\section*{Pb spreading on Cu(100): diffusivity from one coverage profile}

\subsection*{1. Problem}

A straight edge divides a model Cu(100) surface into two halves. The coverage $\theta$ counts Pb atoms per surface Cu atom. Before the anneal the half at smaller $X$ carries $\theta_L=0.50$, and the half at larger $X$ is bare. The position of the edge on the instrument scale $X$ was not recorded.

After an isothermal anneal of duration $t=7200$ s, the positions of nine coverage contours are read. All readings and conditions are made for this exercise, and the positions are rounded to whole micrometres.

\begin{center}
\begin{tabular}{cc}
$\theta$ & $X$ ($\mu$m)\\ \hline
0.05 & 260\\
0.10 & 251\\
0.15 & 243\\
0.20 & 233\\
0.25 & 220\\
0.30 & 207\\
0.35 & 194\\
0.40 & 176\\
0.45 & 161
\end{tabular}
\end{center}

Each position has the standard error $\sigma=1$ $\mu$m, rounding included. The position errors are taken as independent and Gaussian with zero mean. The duration has the independent standard error $\sigma_t=60$ s. The contour coverages are taken as free of error.

Find the initial edge, the diffusivity $D(\theta)$ and the standard errors of both.

Premises:
\begin{enumerate}
\item Transport runs along $X$, and $D$ depends on position and time through $\theta$ alone.
\item Pb stays on the surface: there is no desorption and no loss into the bulk.
\item Both halves extend beyond the region changed by spreading.
\item The contour position is a quadratic polynomial in $\theta$. This is the assumed model form; its coefficients are to be inferred.
\end{enumerate}

\subsection*{2. From profile to diffusivity}

Let $x$ be the distance from the initial edge, positive towards the bare side. Conservation and Fick's law give
\begin{equation}
\frac{\partial\theta}{\partial t}=\frac{\partial}{\partial x}\left(D(\theta)\frac{\partial\theta}{\partial x}\right).
\end{equation}
The step at $t=0$ contains no length. The profile therefore depends on $\eta=x/\sqrt t$ alone, and
\begin{equation}
-\frac{\eta}{2}\frac{d\theta}{d\eta}=\frac{d}{d\eta}\left(D\frac{d\theta}{d\eta}\right).
\end{equation}
Integrate from the bare side, where $\theta=0$ and the flux vanishes, to the contour $\theta_1$:
\begin{equation}
-\frac12\int_0^{\theta_1}\eta\,d\theta=\left(D\frac{d\theta}{d\eta}\right)_{\theta_1}.
\end{equation}
Solve for $D$ and return to $x=\eta\sqrt t$:
\begin{equation}
D(\theta_1)=-\frac{1}{2t}\left(\frac{dx}{d\theta}\right)_{\theta_1}\int_0^{\theta_1}x\,d\theta .
\end{equation}
This is the Boltzmann--Matano relation. The slope $dx/d\theta$ is negative. The integral is positive between the two end coverages, so $D>0$.

The flux also vanishes on the covered side. Setting $\theta_1=\theta_L$ in the integrated equation gives
\begin{equation}
\int_0^{\theta_L}x\,d\theta=0 .
\end{equation}
With $x=X-X_M$ this condition fixes $X_M$, the Matano plane. It states that the Pb gained at $X>X_M$ equals the Pb lost at $X<X_M$. Under the premises this plane is the initial edge, so the missing edge position follows from the profile.

Test with constant $D$. The profile is $\theta=\tfrac12\theta_L\,\mathrm{erfc}\,[x/(2\sqrt{Dt})]$, which gives
\begin{equation}
\frac{dx}{d\theta}=-\frac{2\sqrt{\pi Dt}}{\theta_L}e^{x^2/4Dt},\qquad
\int_0^{\theta}x\,d\theta'=\theta_L\sqrt{\frac{Dt}{\pi}}\,e^{-x^2/4Dt}.
\end{equation}
Their product times $-1/(2t)$ is $D$, as required.

\subsection*{3. The model in two parameters}

Use the reduced coverage $u=\theta/\theta_L$ and the variable $s=1-2u$, which runs from $1$ on the bare side to $-1$ on the covered side. The factors $\theta_L$ cancel in the Boltzmann--Matano relation, so it holds with $u$ in place of $\theta$.

Write the quadratic polynomial as
\begin{equation}
X=X_M+a\,s+b\,p,\qquad p=\frac{3s^2-1}{2}=1-6u+6u^2 .
\end{equation}
The functions $s$ and $p$ both integrate to zero over $0<u<1$. The constant term is therefore the Matano plane. With $x=as+bp$,
\begin{equation}
M(u)=\int_0^u x\,du'=u(1-u)(a+bs),\qquad
\frac{dx}{du}=-2(a+3bs).
\end{equation}
Insertion gives
\begin{equation}
D=\frac{u(1-u)}{t}(a+bs)(a+3bs).
\end{equation}
With $K=a^2/t$ and $r=b/a$ this becomes
\begin{equation}
D(u)=K\,u(1-u)(1+rs)(1+3rs).
\end{equation}
$K$ sets the scale, with $D=K/4$ at half coverage. $r$ sets the asymmetry. The coverage falls monotonically with $X$ if $a>0$ and $|r|<1/3$. The model diffusivity vanishes at $u=0$ and $u=1$, and the profile ends at two fronts at finite distance.

The polynomial profile solves the diffusion equation at all later times if $a$ and $b$ grow as $\sqrt t$. To see this, follow a contour of fixed $u$. The flux is $J=-D\,\partial\theta/\partial x=\theta_L M/(2t)$, and conservation reads
\begin{equation}
\left(\frac{\partial x}{\partial t}\right)_u=\frac{1}{\theta_L}\left(\frac{\partial J}{\partial u}\right)_t=\frac{x}{2t}.
\end{equation}
This is satisfied by $x\propto\sqrt t$ at fixed $u$. The flux vanishes at both fronts, and the fronts merge into the sharp edge as $t\to0$. $K$ and $r$ are then independent of time.

\subsection*{4. Least squares}

Minimise the sum of squares $\sum_i(X_i-X_M-as_i-bp_i)^2$ over $X_M$, $a$ and $b$, with $n=9$ contours. The levels lie symmetrically about $u=1/2$. Since $s$ is odd and $p$ even under $s\to-s$,
\begin{equation}
\sum_i s_i=0,\qquad \sum_i s_ip_i=0 .
\end{equation}
The equation for $a$ separates from the other two. With bars for means over the nine contours and $Q=\sum_i(p_i-\bar p)^2$, the solution is
\begin{equation}
a=\frac{\sum_i s_iX_i}{\sum_i s_i^2},\qquad
b=\frac{\sum_i(p_i-\bar p)X_i}{Q},\qquad
X_M=\bar X-b\,\bar p .
\end{equation}
The levels give $\sum_i s_i^2=2.40$, $\bar p=-0.100$ and $Q=1.11$.

Each estimate has the form $\sum_i c_iX_i$. Independent errors of equal size give it the variance $\sigma^2\sum_i c_i^2$. Hence
\begin{equation}
\sigma_a^2=\frac{\sigma^2}{\sum_i s_i^2},\qquad
\sigma_b^2=\frac{\sigma^2}{Q},\qquad
\sigma_M^2=\sigma^2\left(\frac1n+\frac{\bar p^2}{Q}\right).
\end{equation}
The last line uses that $\bar X$ and $b$ are uncorrelated, because $\sum_i(p_i-\bar p)=0$. The covariance of $a$ and $b$ is proportional to $\sum_i s_i(p_i-\bar p)$ and vanishes as well.

The readings yield
\begin{align}
X_M&=215.0\pm0.3\ \mu\mathrm{m},\\
a&=62.1\pm0.6\ \mu\mathrm{m},\\
b&=-10.8\pm0.9\ \mu\mathrm{m}.
\end{align}

Test of the model form. The residual sum of squares divided by $\sigma^2$ has expectation $n-3=6$ and variance 12 if the model and the stated errors hold. The data give 5.0, within one standard deviation of the expectation. At this level the readings give no ground to reject the quadratic form.

\subsection*{5. Parameters and their errors}

To first order in the errors,
\begin{equation}
\frac{\delta K}{K}=\frac{2\,\delta a}{a}-\frac{\delta t}{t},\qquad
\delta r=\frac{\delta b-r\,\delta a}{a}.
\end{equation}
Since $\delta a$, $\delta b$ and $\delta t$ are uncorrelated,
\begin{equation}
\frac{\sigma_K^2}{K^2}=\frac{4\sigma_a^2}{a^2}+\frac{\sigma_t^2}{t^2},\qquad
\sigma_r^2=\frac{\sigma_b^2+r^2\sigma_a^2}{a^2}.
\end{equation}
The inferred parameters are
\begin{align}
K&=0.535\pm0.012\ \mu\mathrm{m}^2/\mathrm{s},\\
r&=-0.174\pm0.015.
\end{align}
The condition $|r|<1/3$ is met, and $r$ lies 11 standard errors from zero.

$K$ and $r$ share the error of $a$. Their covariance is $-2rK\sigma_a^2/a^2$, which is positive here and corresponds to a correlation coefficient of 0.11. The error of $D$ is therefore built from $a$, $b$ and $t$:
\begin{equation}
\frac{\delta D}{D}=G_a\,\delta a+G_b\,\delta b-\frac{\delta t}{t},
\end{equation}
\begin{equation}
G_a=\frac{1}{a+bs}+\frac{1}{a+3bs},\qquad
G_b=\frac{s}{a+bs}+\frac{3s}{a+3bs},
\end{equation}
\begin{equation}
\frac{\sigma_D^2}{D^2}=G_a^2\sigma_a^2+G_b^2\sigma_b^2+\frac{\sigma_t^2}{t^2}.
\end{equation}

\begin{center}
\begin{tabular}{ccc}
$\theta$ & $D$ ($\mu$m$^2$/s) & $\sigma_D/D$ (\%)\\ \hline
0.10 & 0.0527 & 5.8\\
0.25 & 0.1338 & 2.2\\
0.40 & 0.1242 & 3.5
\end{tabular}
\end{center}

At half coverage $s=0$, so $G_b=0$ and the error of $b$ drops out. Of the three entries this one has the smallest relative error. The entry at low coverage has the largest, because $b<0$ makes both $a+bs$ and $a+3bs$ small where $s>0$.

The diffusivity $D$ is plotted against the coverage $\theta$ for the inferred $K=0.535$ $\mu$m$^2$/s and $r=-0.174$, together with the curves one standard error $\sigma_D$ above and below it. It vanishes at both end coverages and has its maximum above half coverage.

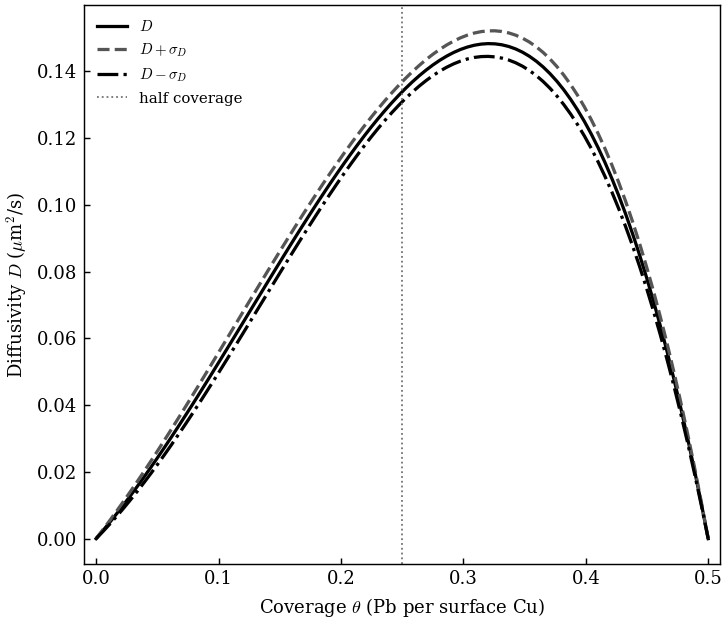

A common factor in the coverage scale changes $\theta$ and $\theta_L$ alike. It leaves $u$, $K$ and $r$ unchanged and rescales the coverage to which each $D$ belongs.

\subsection*{6. Coverage of fastest diffusion}

Inside $-1<s<1$ write $D=\tfrac14K(1-s)(1+s)(1+rs)(1+3rs)$. For $|r|<1/3$ each factor is positive, and its logarithm is concave or constant in $s$. The sum of the logarithms is strictly concave, so $D$ has one maximum. Setting the derivative to zero gives
\begin{equation}
g(s,r)=4r+(6r^2-2)s-12rs^2-12r^2s^3=0 .
\end{equation}
For $r<0$, $g(0,r)=4r<0$ and $g(-1,r)=2-8r+6r^2>0$. The maximum $s_*$ thus lies at $s<0$, above half coverage. Differentiating $g(s_*,r)=0$ gives the error:
\begin{equation}
\frac{ds_*}{dr}=-\frac{4+12rs_*-12s_*^2-24rs_*^3}{6r^2-2-24rs_*-36r^2s_*^2},\qquad
\sigma_{\theta_*}=\frac{\theta_L}{2}\left|\frac{ds_*}{dr}\right|\sigma_r .
\end{equation}
The result is $\theta_*=\theta_L(1-s_*)/2=0.321\pm0.004$.

\subsection*{7. Mean diffusivity without a slope}

Integrate $2tD=-(dx/du)M$ over coverage by parts. $M$ vanishes at both ends, $x$ is finite there, and $dM/du=x$. Hence
\begin{equation}
\bar D=\int_0^1D\,du=\frac{1}{2t}\int_0^1x^2\,du=\frac{1}{2t}\left(\frac{a^2}{3}+\frac{b^2}{5}\right).
\end{equation}
The mean thus needs the squared contour distances and no differentiation of the profile. Its error follows from
\begin{equation}
\sigma_{\bar D}^2=\left(\frac{a\sigma_a}{3t}\right)^2+\left(\frac{b\sigma_b}{5t}\right)^2+\left(\frac{\bar D\sigma_t}{t}\right)^2 .
\end{equation}
The data give $\bar D=0.0908\pm0.0020$ $\mu$m$^2$/s.

\subsection*{8. Error from a misplaced plane}

Suppose distances are taken from $X_M+\delta$ instead of $X_M$. Each $x$ becomes $x-\delta$, while the slope is unchanged. Integration from the bare side then returns
\begin{equation}
D_0=D\left[1-\frac{\delta}{(1-u)(a+bs)}\right].
\end{equation}
On the true plane $\int_0^u x\,du'=-\int_u^1x\,du'$, so one may also integrate from the covered side. With the displaced plane this returns
\begin{equation}
D_1=D\left[1+\frac{\delta}{u(a+bs)}\right].
\end{equation}
For a chosen displacement $\delta=5$ $\mu$m and $\theta=0.40$, $D_0$ is too low by 36\% and $D_1$ too high by 9.1\%. The relative error of $D_0$ grows without bound as $u\to1$, that of $D_1$ as $u\to0$.

The two errors cancel in the weighted mean
\begin{equation}
D=(1-u)D_0+uD_1 .
\end{equation}
This combination is independent of $\delta$. It agrees with Section 5, where $\sigma_D$ contains $\sigma_a$, $\sigma_b$ and $\sigma_t$ but not $\sigma_M$.

\subsection*{9. Prediction for the leading front}

The leading front has $u=0$, hence $s=p=1$ and $x_F=a+b$. The trailing front has $u=1$ and $x=-a+b$. After the anneal they lie 51.3 $\mu$m ahead of the initial edge and 72.9 $\mu$m behind it. Both distances grow as $\sqrt t$. The total time $t'$, counted from the sharp edge, in which the leading front covers a distance $L$ obeys
\begin{equation}
\frac{t'}{t}=\left(\frac{L}{a+b}\right)^2,\qquad
\frac{\sigma_{t'/t}}{t'/t}=\frac{2\sqrt{\sigma_a^2+\sigma_b^2}}{a+b}.
\end{equation}
For $L=100$ $\mu$m, $t'/t=3.80\pm0.17$. This prediction extends the model form from the lowest measured contour to zero coverage and keeps the temperature of the anneal.